Hi Nilufar,

Set the mixing fraction to 0.3 and keep it there for the whole drain sweep. A value of 0.5 would survive the bias point plotted below, but not the low-drain end of your sweep.

The loop takes a guess $U$ for the shift of the band edge at the barrier top, fills the states there, and gets back a potential $U_{out}$ from the resulting charge. You then add a fraction $a$ of $U_{out}-U$ to the guess. The plots are for our ballistic, one-subband nanowire model with silicon-like mass and valleys, at 350 K with gate and drain both at 0.4 V.

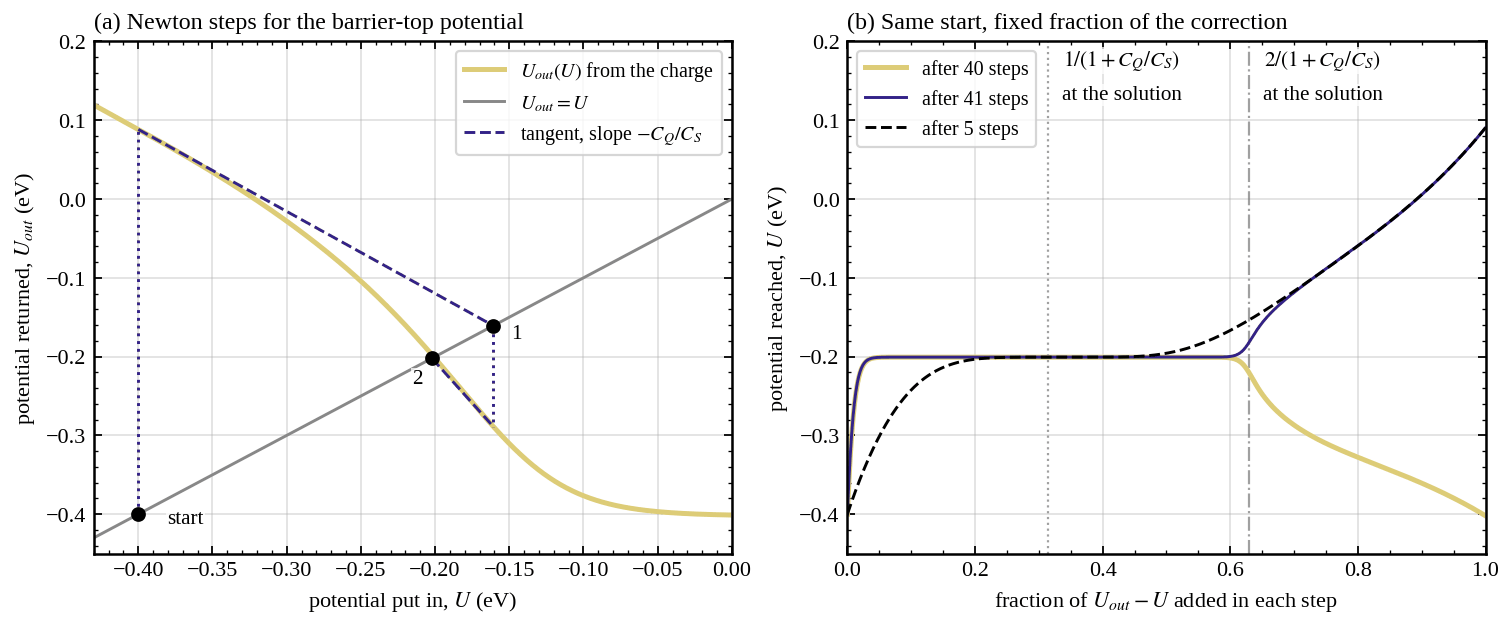

The number comes from the steepness of the yellow curve where it meets the grey line in (a). The short dashed tangent ending at point 2 gives it closely enough: it drops about 0.09 eV over a run of 0.04 eV, so the slope is roughly $-2.2$. That slope is $-C_Q/C_S$, where $C_Q$ is the quantum capacitance (how fast the charge responds to the band edge) and $C_S$ is the total electrostatic capacitance. Close to the solution, each step multiplies the remaining error by

$$1-a\,(1+C_Q/C_S).$$

The factor vanishes at $a = 1/3.2 \approx 0.31$, the dotted line in (b). At twice that fraction it reaches $-1$: the error changes sign each step and no longer shrinks. You can read this ceiling where the yellow and blue curves part. They part slightly before the dash-dotted line because the error there shrinks so slowly that 40 steps aren't enough.

Take the slope at the solution, not at your starting guess. The long tangent from the start has a slope of only about $-1.04$, which would put the ceiling at $2/2.04 \approx 0.98$ and pass almost undamped mixing as safe. The curve steepens on the way because the band edge rises towards the source Fermi level, where the large one-dimensional density of states near the band edge makes the charge respond more strongly.

This is also why 0.5 fails at the other end of your sweep. At a drain voltage of 0.01 V, with the same gate voltage, the model gives $C_Q/C_S = 4.09$ at the solution, so the ceiling falls to $2/5.09 \approx 0.39$. With $a = 0.3$ the error factor there is about $-0.53$: it alternates in sign, but it roughly halves each step.

Please check your stopping test too. Look at $a = 0.8$ in (b): the results after 5 and after 41 steps lie on top of each other, yet neither is on the plateau. The loop is hopping between two values, and both step counts are odd, so they catch the same one. A test that compares every second iteration would report convergence. Compare consecutive steps, or test $|U_{out}-U|$ directly.

Averaging the two values won't rescue such a run either. At $a = 1$ the branches end near $+0.09$ and $-0.40$ eV. Their midpoint is about $-0.155$ eV, which you can compare with the height of the plateau.

If you'd rather not choose a fraction at all, use the Newton step in (a). It is the same update with $a = 1/(1+C_Q/C_S)$, recalculated at every guess. From this start it uses about 0.49 first, overshoots to point 1, then drops to about 0.32 and lands almost on the crossing. The price is one extra derivative of the charge per step. For a single bias point I wouldn't bother: the black dashed curve shows that five steps at 0.3 already put you on the plateau. For a long sweep, where the best fraction moves with drain voltage, I would.

Best,
Tomasz

Run time: the run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
